\appendix
\section{Response of the space-fixed moments of an inverting symmetric top}

\textbf{Question.} A model pyramidal top with threefold symmetry is in the lower inversion level of $J=K=M=1$, in a field $F>0$ along the space axis $Z$. How do its mean dipole and quadrupole along $Z$ respond when the inversion splitting, $M$ or $J$ is changed?

\subsection*{Moments}
$K$ and $M$ are the projections of $\mathbf J$ on the body axis $z$ and on $Z$, and $\theta$ is the angle between these axes. Dipoles point from negative to positive charge. The quadrupole is traceless, $\Theta=\frac12\sum_i q_i(3z_i^2-r_i^2)$, with its origin at the centre of mass. Threefold symmetry leaves one body-fixed component of each moment, so a rigid top has $\mu_Z=\mu P_1(\cos\theta)$ and $\Theta_{ZZ}=\Theta P_2(\cos\theta)$. The rotational mean of $P_l$ is a product of Clebsch--Gordan coefficients,
\begin{equation}
\langle P_l\rangle=\langle JM\,l0|JM\rangle\langle JK\,l0|JK\rangle ,
\end{equation}
which vanishes for $J<l/2$. With $c=J(J+1)$ and $J\ge1$ it gives
\begin{equation}
q\equiv\langle P_1\rangle=\frac{KM}{c},
\end{equation}
\begin{equation}
\langle P_2\rangle=\frac94\,\frac{(K^2-c/3)(M^2-c/3)}{c\,(c-3/4)} .
\label{eq:quad}
\end{equation}
The sum over $M$ is rotationally invariant, so it vanishes for every $l\ge1$.

Inversion connects two localised states with body dipoles $\pm\mu$ and equal $\Theta$. The model keeps these two states at fixed $J,K,M$, omits nuclear spin, and sets the matrix elements of both moments between them to zero. With splitting $\Delta>0$,
\begin{equation}
H=\left(\begin{array}{cc}-\mu qF&-\Delta/2\\-\Delta/2&\mu qF\end{array}\right).
\end{equation}
The lower energy is $E=-\frac12\sqrt{\Delta^2+4\mu^2q^2F^2}$, and $p=-\partial E/\partial F$ is the mean dipole:
\begin{equation}
p=\frac{2\mu^2q^2F}{\sqrt{\Delta^2+4\mu^2q^2F^2}},\qquad
\langle\Theta_{ZZ}\rangle=\Theta\langle P_2\rangle .
\label{eq:p}
\end{equation}
At $F=0$ the dipole is quenched, while the quadrupole keeps its rigid-top value.

\subsection*{Prediction by reasoning}
\begin{itemize}
\item \textbf{$\Delta$ halved.} The numerator of $p$ is fixed. The denominator falls, but by less than half, because its field term stays. The dipole grows by a factor between 1 and 2; the quadrupole is unchanged.
\item \textbf{$M=1\to-1$.} A localised dipole $\mu q$ would reverse. The induced dipole depends on $q^2$ and stays, as does the quadrupole.
\item \textbf{$M=1\to0$.} Now $q=0$ and the dipole vanishes. The quadrupoles of $M=\pm1$ are equal and the sum over $M$ is zero, so the quadrupole is multiplied by $-2$.
\item \textbf{$J=1\to2$.} $q$ falls from $1/2$ to $1/6$. The numerator of $p$ falls to one ninth and the denominator to more than one third, so the dipole falls to between one ninth and one third. Both brackets in Eq.~(\ref{eq:quad}) change sign, so the quadrupole keeps its sign.
\end{itemize}

\subsection*{Calculation}
The assumed parameters are $\mu=1.5$~D and $\Delta=0.1$~meV; the field is $F=0.001$~V/nm. Equations (\ref{eq:quad}) and (\ref{eq:p}) give

\begin{center}
\begin{tabular}{lccc}
\hline
Condition & $p/\mu$ & $p/p_{\rm ref}$ & $\langle\Theta_{ZZ}\rangle/\Theta$\\
\hline
Reference & $0.149$ & $1$ & $0.100$\\
$\Delta$ halved & $0.265$ & $1.78$ & $0.100$\\
$M=-1$ & $0.149$ & $1$ & $0.100$\\
$M=0$ & $0$ & $0$ & $-0.200$\\
$J=2$ & $0.0173$ & $0.116$ & $0.0714$\\
\hline
\end{tabular}
\end{center}

Each entry has the predicted sign and lies within the predicted bounds. For $J=2$ the quadrupole is $0.714$ of its reference value.

$\Delta$ is varied in the figure, with $K=1$, $\mu=1.5$~D and $F=0.001$~V/nm held fixed. As it grows, the dipoles for $J=1$ and $J=2$ fall from near their rigid-top values $\mu|q|$ towards zero. The quadrupoles, shown for $J=1$ as horizontal lines, do not depend on $\Delta$ and change sign between $M=\pm1$ and $M=0$.

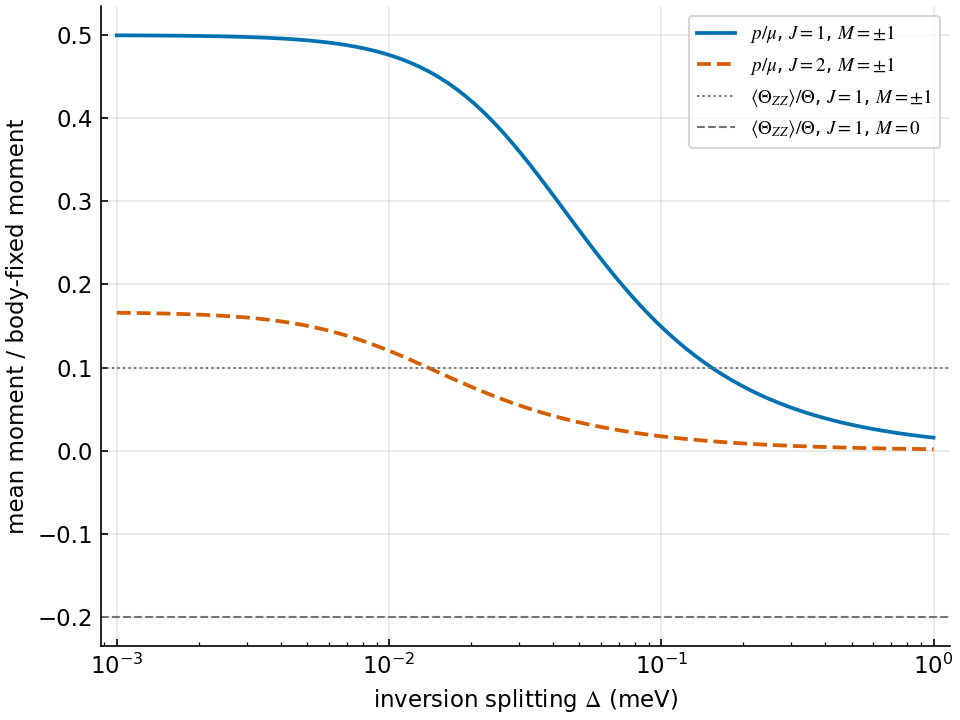

